## One lattice site as a model of a regular pseudobinary film

A film Al$_x$Ga$_{1-x}$As is in equilibrium with the vapours Al(g), Ga(g) and As$_2$(g) at temperature $T$. Each cation site holds Al or Ga, and each cation has one As partner; vacancies and antisite atoms are excluded. The gases are ideal. The molar Gibbs energies of the pure solids, $g_{\mathrm{AlAs}}$ and $g_{\mathrm{GaAs}}$, are taken as independent of pressure, and the film is unstrained.

The formation reactions and their constants are

$$\mathrm{Al(g)}+\tfrac12\mathrm{As_2(g)}\rightleftharpoons\mathrm{AlAs(s)}\quad(K_{\mathrm{Al}}),\qquad
\mathrm{Ga(g)}+\tfrac12\mathrm{As_2(g)}\rightleftharpoons\mathrm{GaAs(s)}\quad(K_{\mathrm{Ga}}).$$

Pressures enter the constants divided by the standard pressure $p^\circ$, so both constants are pure numbers. With $s=(p_{\mathrm{As_2}}/p^\circ)^{1/2}$, define

$$\alpha=K_{\mathrm{Al}}\,s\,\frac{p_{\mathrm{Al}}}{p^\circ},\qquad
\beta=K_{\mathrm{Ga}}\,s\,\frac{p_{\mathrm{Ga}}}{p^\circ},\qquad
r=\frac{\alpha}{\beta}=\frac{K_{\mathrm{Al}}\,p_{\mathrm{Al}}}{K_{\mathrm{Ga}}\,p_{\mathrm{Ga}}}.$$

Pure AlAs is in equilibrium with its vapour at $\alpha=1$, and pure GaAs at $\beta=1$. The factor $s$ has cancelled from $r$.

The interaction parameter $W$ is defined by the excess Gibbs energy $Wx(1-x)$ per mole of formula units. A positive $W$ therefore raises the Gibbs energy of the mixed film. The abbreviation $w=W/RT$ is used throughout.

### The two-state site

Let each pair of cation sites with unlike occupants contribute the energy $W/N$ in a film of $N$ sites, and let like pairs contribute nothing. A film with $n$ Al atoms then has the energy

$$E_n=\frac{W}{N}\,n(N-n),$$

which is $Wx(1-x)$ per site at $x=n/N$. All energies here are molar, so that Boltzmann factors contain $RT$.

Choose one site in a very large film of composition $x$. If it holds Al, it forms unlike pairs with the Ga atoms, whose share is $1-x$. If it holds Ga, it forms unlike pairs with the Al atoms, whose share is $x$. Its two energies are

$$u_{\mathrm{Al}}=W(1-x),\qquad u_{\mathrm{Ga}}=Wx .$$

The site exchanges atoms with the vapour. The weight of the Al state is the exponential of $(\mu_{\mathrm{Al}}+\tfrac12\mu_{\mathrm{As_2}}-g_{\mathrm{AlAs}}-u_{\mathrm{Al}})/RT$. By the definition of $K_{\mathrm{Al}}$, the first three terms add up to $RT\ln\alpha$. The Ga state is treated in the same way, and the weights are

$$q_{\mathrm{Al}}=\alpha\,e^{-w(1-x)},\qquad q_{\mathrm{Ga}}=\beta\,e^{-wx}.$$

The probability of finding Al on the site is

$$\theta=\frac{q_{\mathrm{Al}}}{q_{\mathrm{Al}}+q_{\mathrm{Ga}}}
=\frac{r\,e^{-w(1-2x)}}{1+r\,e^{-w(1-2x)}} .$$

All sites are equivalent, so the chosen site must have the composition of the film that surrounds it: $\theta=x$. Then $x/(1-x)=q_{\mathrm{Al}}/q_{\mathrm{Ga}}$, and

$$\boxed{\;\frac{x}{1-x}\,\exp\!\left[\frac{W(1-2x)}{RT}\right]=\frac{K_{\mathrm{Al}}\,p_{\mathrm{Al}}}{K_{\mathrm{Ga}}\,p_{\mathrm{Ga}}}\;}$$

This is the distribution law. It gives the vapour ratio in closed form for a chosen composition. The arsenic pressure is absent because either state of the site binds one As atom and so carries the same factor $s$.

### The field derived from a film of $N$ sites

The condition $\theta=x$ can be checked against the complete sum over states. At fixed $N$, there are $\binom{N}{n}$ arrangements with $n$ Al atoms, and the probability of $n$ is

$$P_n\propto\binom{N}{n}\,r^{\,n}\,e^{-w\,n(N-n)/N}.$$

With $x=n/N$ and Stirling's formula, the logarithm of the right side is $N\varphi(x)$ plus terms that grow more slowly than $N$, where

$$\varphi(x)=-x\ln x-(1-x)\ln(1-x)+x\ln r-w\,x(1-x).$$

Its derivatives are

$$\varphi'=\ln r-\ln\frac{x}{1-x}-w(1-2x),\qquad
\varphi''=2w-\frac{1}{x(1-x)} .$$

Since $1/[x(1-x)]\ge4$, $\varphi''$ is negative at all compositions if $w<2$. The slope $\varphi'$ runs from $+\infty$ at $x\to0$ to $-\infty$ at $x\to1$, so there is then one maximum. As $N\to\infty$, the distribution contracts onto this maximum, and $\varphi'=0$ is the boxed law. The single site in its field thus gives the composition of the infinite film exactly for $w<2$.

The smallest film with an explicit unlike pair has two sites. Its four arrangements are AlAl, AlGa, GaAl and GaGa, with energies $0$, $W/2$, $W/2$ and $0$. The mean Al fraction follows as

$$x_2=\frac{r^2+r\,e^{-w/2}}{1+2r\,e^{-w/2}+r^2}.$$

The arsenic pressure is absent here too. At $r=1$, this film and the boxed law both give $x=1/2$. At other ratios $x_2$ can differ from the law, because a site in the pair has one neighbour instead of a field with a sharp composition.

### Comparison with the general statement

The general statement needs no lattice sum. For $n_1$ moles of AlAs and $n_2$ moles of GaAs, the regular-solution Gibbs energy is

$$G=n_1g_{\mathrm{AlAs}}+n_2g_{\mathrm{GaAs}}+RT\left(n_1\ln x+n_2\ln(1-x)\right)+W\frac{n_1n_2}{n_1+n_2},\qquad x=\frac{n_1}{n_1+n_2}.$$

Differentiation at constant $T$ gives the chemical potentials in the film:

$$\mu_{\mathrm{AlAs}}=g_{\mathrm{AlAs}}+RT\ln x+W(1-x)^2,\qquad
\mu_{\mathrm{GaAs}}=g_{\mathrm{GaAs}}+RT\ln(1-x)+Wx^2 .$$

Equilibrium with the vapour requires $\mu_{\mathrm{AlAs}}=\mu_{\mathrm{Al}}+\tfrac12\mu_{\mathrm{As_2}}$ and the corresponding equation for Ga. These are two conditions:

$$\alpha=x\,e^{w(1-x)^2},\qquad \beta=(1-x)\,e^{wx^2}.$$

Their quotient contains $(1-x)^2-x^2=1-2x$ and reproduces the boxed law term by term.

The site energies $W(1-x)$ and $Wx$ differ from the excess chemical potentials $W(1-x)^2$ and $Wx^2$. The difference is $Wx(1-x)$ in both cases:

$$W(1-x)-W(1-x)^2=Wx(1-x)=Wx-Wx^2 .$$

It cancels from the ratio of the weights. It remains in their sum, which at full equilibrium is

$$q_{\mathrm{Al}}+q_{\mathrm{Ga}}=e^{-w\,x(1-x)} .$$

The lattice film also yields the two separate conditions. At fixed $N$, the vapour ratio alone sets $x$. If the film can also gain or lose formula units, its grand potential per site must vanish; otherwise growth or evaporation would lower the total. Per site and divided by $-RT$, the grand potential of the large film is $\varphi(x)+\ln\beta$ at the maximum. Inserting $\ln r$ from the law gives

$$\varphi(x)+\ln\beta=\ln\beta-\ln(1-x)-wx^2=0 .$$

This is the condition for $\beta$ found above, and multiplication by $r$ gives the condition for $\alpha$. The model and the general statement therefore agree in the ratio and in the separate pressures.

### Numbers for a model film

Take $T=$ 1000 K, $p^\circ=$ 100 kPa and the target composition $x=$ 0.3. The energies are assumed parameters of a model film: $W=$ 2 kJ/mol, and standard Gibbs energies released in the formation reactions of 330 kJ/mol for AlAs and 230 kJ/mol for GaAs. The results below are those of this model.

The dimensionless interaction is $w=$ 0.241. It lies below 2, so each vapour ratio belongs to one composition. The formation constants are $K_{\mathrm{Al}}=$ 1.73 × 10¹⁷ and $K_{\mathrm{Ga}}=$ 1.03 × 10¹². At the target composition, the law requires $r=$ 0.4719.

The two separate conditions give the metal pressures at two chosen arsenic pressures:

| $p_{\mathrm{As_2}}$ (Pa) | $p_{\mathrm{Al}}$ (Pa) | $p_{\mathrm{Ga}}$ (Pa) | $p_{\mathrm{Al}}/p_{\mathrm{Ga}}$ |
|---|---|---|---|
| 0.1 | 1.96 × 10⁻¹⁰ | 6.93 × 10⁻⁵ | 2.82 × 10⁻⁶ |
| 10 | 1.96 × 10⁻¹¹ | 6.93 × 10⁻⁶ | 2.82 × 10⁻⁶ |

Both metal pressures vary as $1/s$, and their ratio stays fixed. The vapour ratio is smaller than $x/(1-x)=$ 0.429, so the model film is richer in Al, relative to Ga, than the vapour.

The law at five compositions shows the part played by the interaction:

| $x$ | $e^{w(1-2x)}$ | $r$ | $p_{\mathrm{Al}}/p_{\mathrm{Ga}}$ |
|---|---|---|---|
| 0.1 | 1.21 | 0.135 | 8.05 × 10⁻⁷ |
| 0.3 | 1.10 | 0.472 | 2.82 × 10⁻⁶ |
| 0.5 | 1 | 1 | 5.98 × 10⁻⁶ |
| 0.7 | 0.908 | 2.12 | 1.27 × 10⁻⁵ |
| 0.9 | 0.825 | 7.42 | 4.44 × 10⁻⁵ |

For positive $W$, the interaction raises the required Al-to-Ga ratio below $x=1/2$ and lowers it above. In each case the minority component needs more pressure, relative to the majority component, than in an ideal film. Exchanging $x$ and $1-x$ inverts $r$.

The interaction's shift of the required ratio, upward below $x=1/2$ and downward above, is shown by the distribution law plotted as $r$ against $x$ at $T=$ 1000 K for four values of $W$. All curves cross at $x=1/2$, where $r=1$. The model film stays close to the ideal curve, while a larger $W$ flattens the middle of the curve, so that a small change of $r$ there moves the composition far.

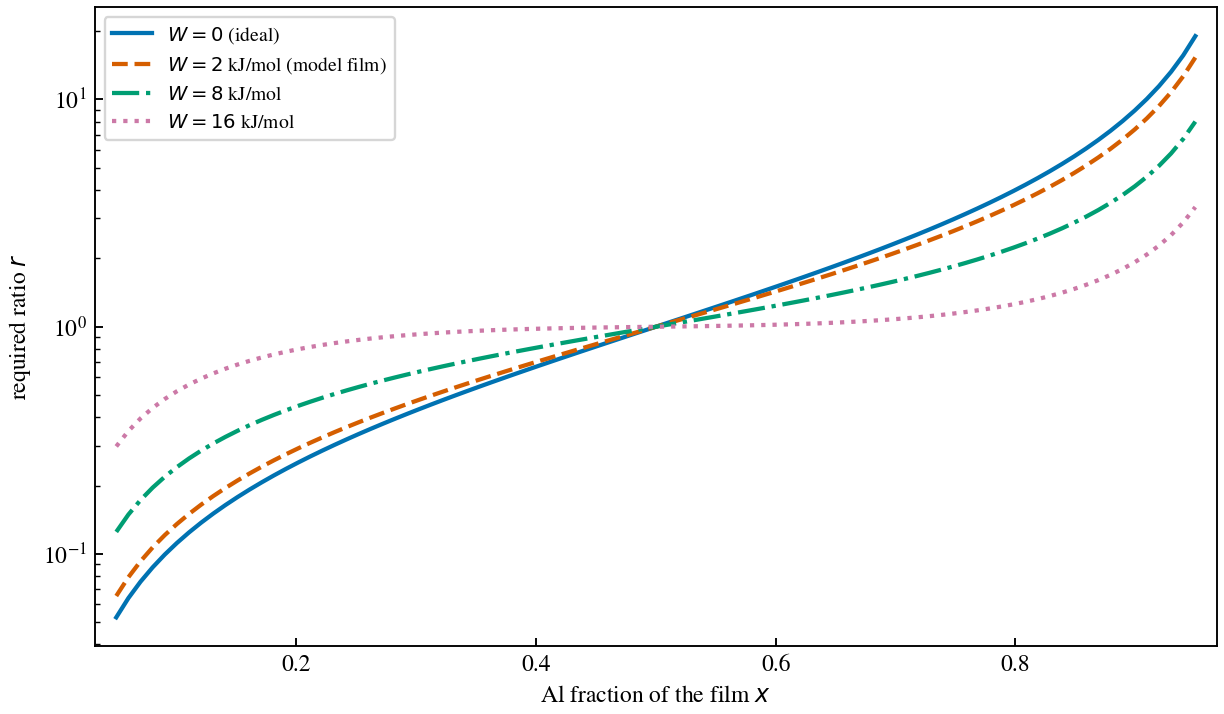

Finite films can be compared with the law at the same vapour ratio, $r=$ 0.4719. The mean Al fraction $x_N$ is calculated from $P_n$:

| $N$ | $x_N$ | $x_N-x$ |
|---|---|---|
| 1 | 0.3206 | 0.0206 |
| 2 | 0.3113 | 0.0113 |
| 4 | 0.3059 | 0.00592 |
| 8 | 0.3030 | 0.00304 |
| $\infty$ | 0.3000 | 0 |

A film of one site has no unlike pair and gives the ideal value $r/(1+r)$. In the listed films, the mean approaches the law from above as $N$ grows. The one-site model of the law differs from the row $N=1$ by its field, which represents the infinitely many other sites.

### Response of the composition

Differentiation of the logarithm of the law gives

$$\frac{dx}{d\ln r}=\frac{x(1-x)}{1-2w\,x(1-x)} .$$

For $w<2$ the denominator is positive, since $x(1-x)\le1/4$. A richer Al vapour then gives a richer Al film. A positive $W$ increases the response over the ideal value $x(1-x)$. In the model film at $x=$ 0.3, the response is 0.234, against 0.210 for $W=0$.

### Problems

**1.** The model film starts at $x=$ 0.3 with $p_{\mathrm{As_2}}=$ 0.1 Pa. The Al pressure is multiplied by 1.1 at constant $T$ and $p_{\mathrm{Ga}}$. Find the new equilibrium composition and the arsenic pressure that belongs to it.

*Solution.* The ratio $r$ is multiplied by the same factor. The root of the law is $x=$ 0.3228; the linear estimate from $dx/d\ln r$ is 0.3223. The condition for $\beta$ then fixes

$$p_{\mathrm{As_2}}=p^\circ\left[\frac{(1-x)\,e^{wx^2}\,p^\circ}{K_{\mathrm{Ga}}\,p_{\mathrm{Ga}}}\right]^2,$$

which is 0.0942 Pa. The arsenic pressure cancels from the distribution law, yet it cannot be chosen freely once $T$ and both metal pressures are set: the second equilibrium condition determines it.

**2.** Let $\rho(x)=p_{\mathrm{Al}}/p_{\mathrm{Ga}}$ be the equilibrium vapour ratio over a film of composition $x$. Obtain $W$ from $\rho(x)$ and $\rho(1-x)$ at one temperature, without the formation constants.

*Solution.* The law gives $\rho(x)=(K_{\mathrm{Ga}}/K_{\mathrm{Al}})\,[x/(1-x)]\,e^{w(1-2x)}$. In the quotient of the two ratios the constants cancel, and for $x\ne1/2$

$$W=\frac{RT}{2(1-2x)}\,\ln\!\left[\frac{\rho(x)}{\rho(1-x)}\left(\frac{1-x}{x}\right)^2\right].$$

The table rows for $x=$ 0.3 and $x=$ 0.7 return $W=$ 2 kJ/mol, the assumed input. The product of the same two ratios is $\rho(x)\rho(1-x)=(K_{\mathrm{Ga}}/K_{\mathrm{Al}})^2$, which is independent of $W$. Two complementary compositions thus separate the interaction in the film from the stability of the pure compounds.